On the statement.

Take N identical particles on an area A, with density n = N/A, in the thermodynamic limit. Let them obey exclusion statistics with a parameter g ≥ 0, where g = 0 gives bosons and g = 1 fermions. If the number of single-particle states per area and per energy has a constant value D at all energies ε ≥ 0, the chemical potential and the internal energy are

μ_g = kT ln(1 − e^(−x)) + g n/D,  U_g = U_Bose + g N n/(2D),  x = n/(DkT).  (1)

Here k is Boltzmann's constant and U_Bose is the energy for g = 0 at the same N, A and T. The entropy S, the heat capacity C_V at fixed area and all virial coefficients beyond the second are then independent of g. The assumption to be examined is that D is constant. Energies are counted from the lowest single-particle state, the pressure P is a force per length, and extensive quantities refer to one spin state.

On what g counts.

Group the states into cells, each with G states of energy ε and M particles, where G and M are large. The defining premise is that each particle removes g states of its own cell from those open to a further particle, and none from other cells. One particle thus finds d = G − g(M − 1) states, and the number of arrangements is taken to be W = (d + M − 1)!/[M!(d − 1)!]. Write f = M/G for the mean occupation and w = 1/f − g for the number of open states per particle. Stirling's formula gives

ln W = M[(1 + w) ln(1 + w) − w ln w].

The gas is ideal in the sense that its energy is the sum of Mε over the cells. Equilibrium minimises M(ε − μ) − kT ln W in each cell. Since ∂w/∂M = −(w + g)/M at fixed G, the condition is (ε − μ)/kT = g ln w + (1 − g) ln(1 + w). The value at the minimum, which is the grand potential of the cell, is −GkT ln(1 + 1/w).

On the variable that makes the integrals elementary.

Set y = ln(1 + 1/w), so that −kTy is the grand potential per state. Then w = 1/(e^y − 1), and the equilibrium condition and the occupation become

(μ − ε)/kT = ln(1 − e^(−y)) + g y,  1/f = g + 1/(e^y − 1).  (2)

The derivative of ln(1 − e^(−y)) + g y with respect to y is 1/f, which is positive. Hence y falls monotonically from a value y₀ at ε = 0 towards zero as ε → ∞, and at fixed μ and T

f dε = −kT dy.  (3)

Up to this point nothing has been assumed about the density of states.

On where the constant D enters.

For a general density of states D(ε), equation (3) gives

n = ∫₀^∞ D(ε) f dε = kT ∫₀^y₀ D(ε(y)) dy,  P = kT ∫₀^∞ D(ε) y dε.  (4)

In the integral over y, the parameter g sits in the argument ε(y) of the density of states. A constant D removes that argument and leaves y₀ = n/(DkT) = x for every g. This is the step that uses the assumption. Equation (2) at ε = 0 is then the first formula of (1).

Integrating μ over n at fixed T, from the empty system, gives the free energy:

F/A = D(kT)²[φ(x) + g x²/2],
φ(x) = ∫₀^x ln(1 − e^(−y)) dy = Li₂(e^(−x)) − π²/6,  (5)

where Li₂ is the dilogarithm. The term with g equals g n²/(2D) and contains no temperature. It therefore drops out of S = −∂F/∂T and passes unchanged into U = F + TS, which proves the second formula of (1). With T ∂x/∂T = −x, the entropy and heat capacity at constant D, written S₀ and C₀, are

S₀/(Nk) = ln(1 − e^(−x)) − 2φ/x,
C₀/(Nk) = 2 ln(1 − e^(−x)) − 2φ/x − x/(e^x − 1).  (6)

The pressure P = nμ − F/A follows after an integration by parts:

P/(nkT) = g x/2 + (1/x) ∫₀^x y dy/(e^y − 1) = 1 + (2g − 1)x/4 + x²/36 + …  (7)

The integral is free of g, so g appears in the second virial coefficient and in no higher one.

On whether another power law would do.

Write z = e^((μ − ε)/kT). Equation (2) reads z = (1 − e^(−y)) e^(gy), and inverting it for small z gives

y = z + (1 − 2g)z²/2 + (1 − 3g)(2 − 3g)z³/6 + …

Define Z_p = ∫₀^∞ D(ε) e^(−pε/kT) dε, the ratios r_p = Z_p/Z₁ and the fugacity λ = e^(μ/kT). Then (4) becomes P/kT = Z₁(λ + c₂λ² + c₃λ³ + …), with c₂ = (1 − 2g)r₂/2 and c₃ = (1 − 3g)(2 − 3g)r₃/6. The density is n = λ ∂(P/kT)/∂λ. Eliminating λ gives P/(nkT) = 1 + a₂(n/Z₁) + a₃(n/Z₁)² + …, where a₂ = −c₂ and a₃ = 4c₂² − 2c₃, that is,

a₂ = (g − 1/2)r₂,
a₃ = r₂² − 2r₃/3 + g(1 − g)(3r₃ − 4r₂²).  (8)

For D(ε) ∝ ε^(ν − 1) with ν > 0 one has r_p = p^(−ν). Thus a₂ = (2g − 1)/2^(ν + 1), and the coefficient of g(1 − g) in a₃ is 3^(1 − ν) − 4^(1 − ν). This vanishes if and only if ν = 1. No other power law makes the third coefficient independent of g.

On the Li-6 model.

Consider fermionic Li-6 atoms of mass m in two spin states, each of uniform density n. They move freely in a plane and are held in the third direction by a harmonic potential of angular frequency ω. Write Δ = ħω for the level spacing, ℓ = √(ħ/(mω)) for the oscillator length and χ_j for the normalised oscillator functions, j = 0, 1, 2, … Counting plane waves gives D = m/(2πħ²) per spin state for each level j. Atoms of opposite spin interact through the contact potential (4πħ²a_s/m) δ³(r), with scattering length a_s ≥ 0. For equal spins the direct and exchange terms of a contact potential cancel.

The Thomas–Fermi treatment is defined here by two premises. The interaction energy is the expectation value in a state of independently occupied orbitals, each a plane wave times an unperturbed χ_j. The entropy is that of free fermions with the same occupations.

If n_j is the density per spin state in level j, the interaction energy per area and per spin state is ½ Σ u_ij n_i n_j. Here u_ij is 4πħ²a_s/m times the integral of χ_i²χ_j² across the layer. With ξ the transverse coordinate in units of ℓ,

χ₀² = e^(−ξ²)/(ℓ√π),  χ₁² = 2ξ²χ₀²,  χ₂² = (2ξ² − 1)²χ₀²/2,

and the Gaussian integrals give

u₀₀ = u = √(8π) ħ²a_s/(mℓ),  u₀₁ = u/2,  u₁₁ = 3u/4,  u₀₂ = 3u/8.  (9)

On why an interaction can pass for a statistics.

The interaction energy is fixed by the totals n_j, so within each level the atoms have a Fermi distribution. If all atoms are in level 0, the free energy per area is (5) with g = 1, plus u n²/2. The Pauli term n²/(2D) and the interaction term have the same form, and their sum is the last term of (5) with

g = 1 + uD = 1 + √(2/π) a_s/ℓ.  (10)

Restricted to its lowest level, the contact gas therefore has the thermodynamics (1), (6) and (7) of an ideal exclusion gas.

On dropping the assumption.

With all transverse levels admitted, the density of states is a staircase that rises by D at each energy jΔ. Put b = Δ/kT, q = e^(−b) and x_j = n_j/(DkT), so that the x_j add up to x. Each step has a constant density of states and a shifted energy origin, so (5) applies to it separately:

F/[AD(kT)²] = Σ_j [φ(x_j) + j b x_j] + ½ Σ_ij g_ij x_i x_j.  (11)

Equilibrium is the minimum of (11) at fixed x. Two systems are covered by this formula. For the ideal exclusion gas, (4) is linear in D(ε), the steps contribute independently, and g_ij is g for i = j and zero otherwise. For the contact gas, g_ij is u_ij D plus a Pauli term 1 for i = j, so that by (9) and (10)

g₀₀ = g,  g₀₁ = (g − 1)/2,  g₁₁ = 1 + 3(g − 1)/4,  g₀₂ = 3(g − 1)/8.

On the first correction.

Expand for small q at fixed x, and let δ denote the change from the constant-D result at the same N, A and T. Put x₀ = x − x₁, with x₁ ≪ 1 and x₁ ≪ x. From ln(1 − e^(−y)) = ln y − y/2 + … one has φ(x₁) = x₁ ln x₁ − x₁ − x₁²/4 + … Without the terms of order x₁², the change of (11) is

x₁[ln x₁ − 1 + b − ln(1 − e^(−x)) − γx],  with γ = g − g₀₁.

Its second derivative with respect to x₁ is 1/x₁ > 0, so its stationary point is a minimum. That point is

x₁ = q (1 − e^(−x)) e^(γx),  (12)

and there the square bracket equals −1. With N₁ = N x₁/x the number of atoms in level 1,

δF = −AD(kT)² x₁ = −N₁kT.  (13)

The same argument for level j gives x_j = q^j (1 − e^(−x)) e^((g − g₀ⱼ)x). Levels with j ≥ 2 thus start at order q², and (13) is the whole correction of order q. In (5), g stood in an additive term free of T. In (13) it multiplies a function of T, and so it survives differentiation with respect to temperature.

On the two values of γ.

The matrices g_ij give

γ = g for the ideal exclusion gas,  γ = (g + 1)/2 for the contact gas.  (14)

The origin of the difference shows when (12) is rewritten with (1) as x₁ = exp[(μ_g − Δ − g₀₁n/D)/kT]. In the contact gas, g₀₁n/D = un/2. An atom promoted to level 1 keeps half of the mean-field energy un that it had in level 0, because χ₁² overlaps χ₀². A particle of the ideal exclusion gas has no such energy. For g ≠ 1 the equivalence of the two gases is therefore lost at order q. To first order in g − 1, each correction of the contact gas departs from its free-fermion value by half as much as that of the exclusion gas.

On the corrected thermodynamic functions.

Differentiating δF/A with respect to n gives

δμ = −kT x₁ [γ + 1/(e^x − 1)].  (15)

For the temperature derivatives define

L = T ∂(ln x₁)/∂T = b − γx − x/(e^x − 1).

Both b and x are proportional to 1/T, so T ∂L/∂T = −L − E, where E = x²e^x/(e^x − 1)². Since N₁ is proportional to Tx₁, one also has T ∂N₁/∂T = (1 + L)N₁. Applying these rules to (13) gives

δS = N₁k (2 + L),
δU = N₁kT (1 + L),
δC_V = N₁k [(1 + L)² + 1 − E].  (16)

The loss of the independence of g can be read from the derivative ∂(δS)/∂γ = Nk x₁(1 + L). Where L > −1, raising g raises the entropy at fixed density and temperature.

On the virial coefficients.

The pressure changes by δP = D(kT)²(x₁ − x ∂x₁/∂x). Writing (12) as x₁ = q[e^(γx) − e^((γ − 1)x)] and expanding both exponentials gives

δP/(nkT) = −q Σ_(p≥2) (p − 1)[γ^p − (γ − 1)^p] x^(p − 1)/p!.  (17)

The square bracket is a polynomial of degree p − 1 in γ. Every virial coefficient from the second on now depends on g. In particular, the coefficient of x² in P/(nkT) becomes

1/36 + q[γ(1 − γ) − 1/3].

For the ideal exclusion gas this can be checked against (8). The staircase has Z_p = DkT/[p(1 − q^p)], so that r₂ = 1/[2(1 + q)], r₃ = 1/[3(1 + q + q²)] and n/Z₁ = x(1 − q). Expanding a₃(1 − q)² to first order in q gives the same expression with γ = g.

On the range of the expansion.

The terms of order x₁² omitted from (11) come from φ(x − x₁), from φ(x₁) and from the double sum. They add up to κx₁²/2, with

κ = 1/(e^x − 1) − 1/2 + g₀₀ − 2g₀₁ + g₁₁.

To leading order they shift the minimum by their value at (12). Level 2 contributes −x₂, by the argument that led to (13). The term of order q² is therefore

δ₂F = AD(kT)² (κx₁²/2 − x₂).  (18)

The premises of the first correction are x₁ ≪ 1 and x₁ ≪ x, together with |κ|x₁ ≪ 1 and x₂ ≪ x₁. For x ≫ 1, equation (12) becomes x₁ ≈ exp[−(Δ − γn/D)/kT]. The activation energy is thus Δ − γn/D, and kT ≪ Δ does not by itself make x₁ small. The correction dies out as T → 0 provided that n < DΔ/γ.

On the size in the Li-6 gas.

Take m = 6.015 amu and n = 5 × 10⁷ cm⁻² per spin state. Assume a confinement frequency ω/2π = 20 kHz and a scattering length a_s = 40 nm. Both are parameters of the model, and the numbers that follow are the model's. They give ℓ = 290 nm, Δ/k = 960 nK and n/(Dk) = 253 nK. Equations (10) and (14) give g = 1.110 and γ = 1.055. The density lies below the bound DΔ/γ = 1.80 × 10⁸ cm⁻², and the activation energy divided by k is 693 nK. Equations (6), (12) and (16) then yield:

T (nK) | x | N₁/N | S₀/(Nk) | δS/(Nk) | C₀/(Nk) | δC_V/(Nk)
100 | 2.53 | 3.57 × 10⁻⁴ | 1.15 | 0.00311 | 0.851 | 0.0213
150 | 1.69 | 0.00477 | 1.51 | 0.0297 | 0.927 | 0.132
200 | 1.27 | 0.0178 | 1.79 | 0.0883 | 0.957 | 0.282

At 150 nK, where q = 0.00166, a share of 0.48 % of the atoms has left the lowest level. The chemical potential shifts by δμ/k = −1.55 nK, against gn/(Dk) = 281 nK in (1). The energy shifts by δU/(Nk) = 3.75 nK, against gn/(2Dk) = 141 nK. The entropy rises by 2.0 % and the heat capacity by 14 %. The relative change of C_V exceeds N₁/N more than tenfold, because the square bracket in (16) gives each promoted atom a weight of 27.6 k.

On the part that depends on g.

The free Fermi gas also has the corrections (16), with γ = 1. The failure of the independence of g is therefore measured by subtracting their values at γ = 1. At 150 nK the entropy of the contact gas exceeds that of the free gas by 0.0022 Nk, and its heat capacity exceeds that of the free gas by 0.0074 Nk, which is 0.80 % of C₀. At constant D both differences are zero. The ideal exclusion gas with the same g has a heat capacity excess of 0.015 Nk, about twice that of the contact gas, in line with (14). For the contact gas the coefficient of x² in P/(nkT) changes by −2.3 % of 1/36, and the term qγ(1 − γ), which carries the interaction, accounts for −0.35 % of 1/36.

On the next order in the same gas.

The contribution of (18) to the heat capacity is −T ∂²(δ₂F)/∂T². Relative to the tabulated δC_V it amounts to −0.23 % at 100 nK, −1.7 % at 150 nK and −3.4 % at 200 nK. At 150 nK it changes the excess over the free Fermi gas from 0.00742 Nk to 0.00695 Nk, so the term of order q supplies the larger part of the dependence of C_V on g through order q².

The temperature is varied in the figure, which shows the excess of C_V over that of the free Fermi gas at fixed n = 5 × 10⁷ cm⁻², Δ/k = 960 nK and g = 1.110. At constant D the excess would be zero throughout, whereas with the staircase it grows as atoms reach level 1 and, at order q, is about twice as large for the ideal exclusion gas as for the contact gas. The third curve adds the contribution of (18) for the contact gas.

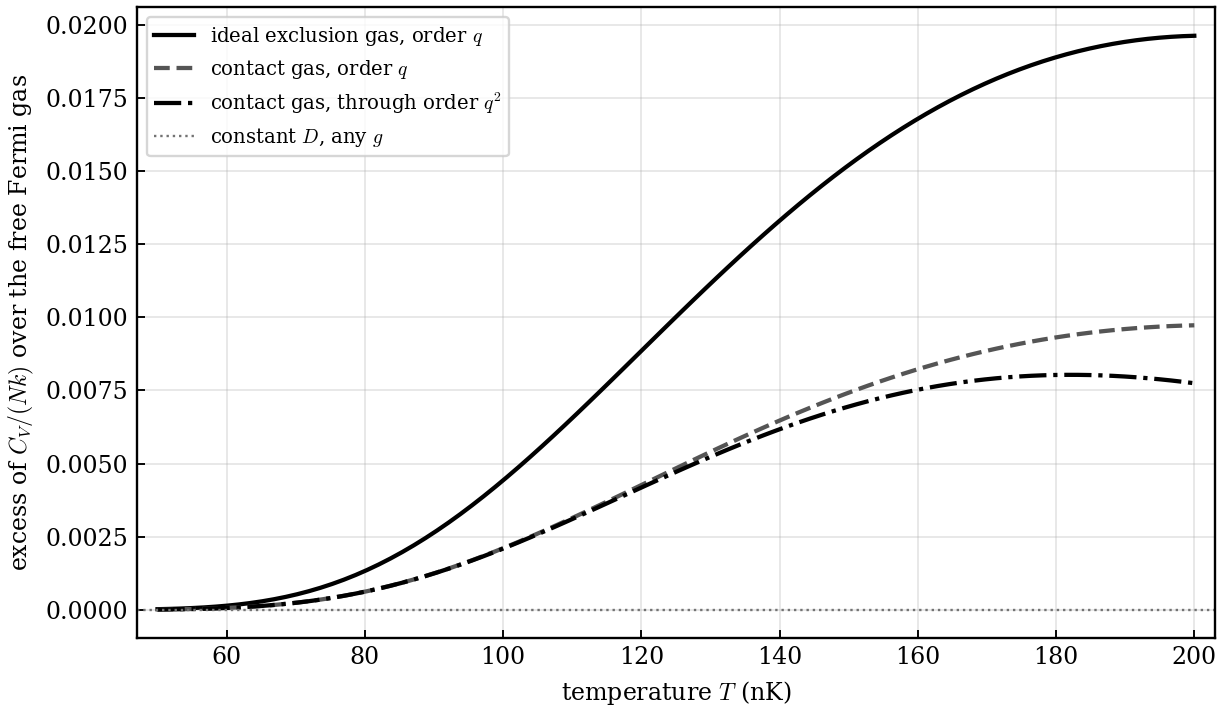

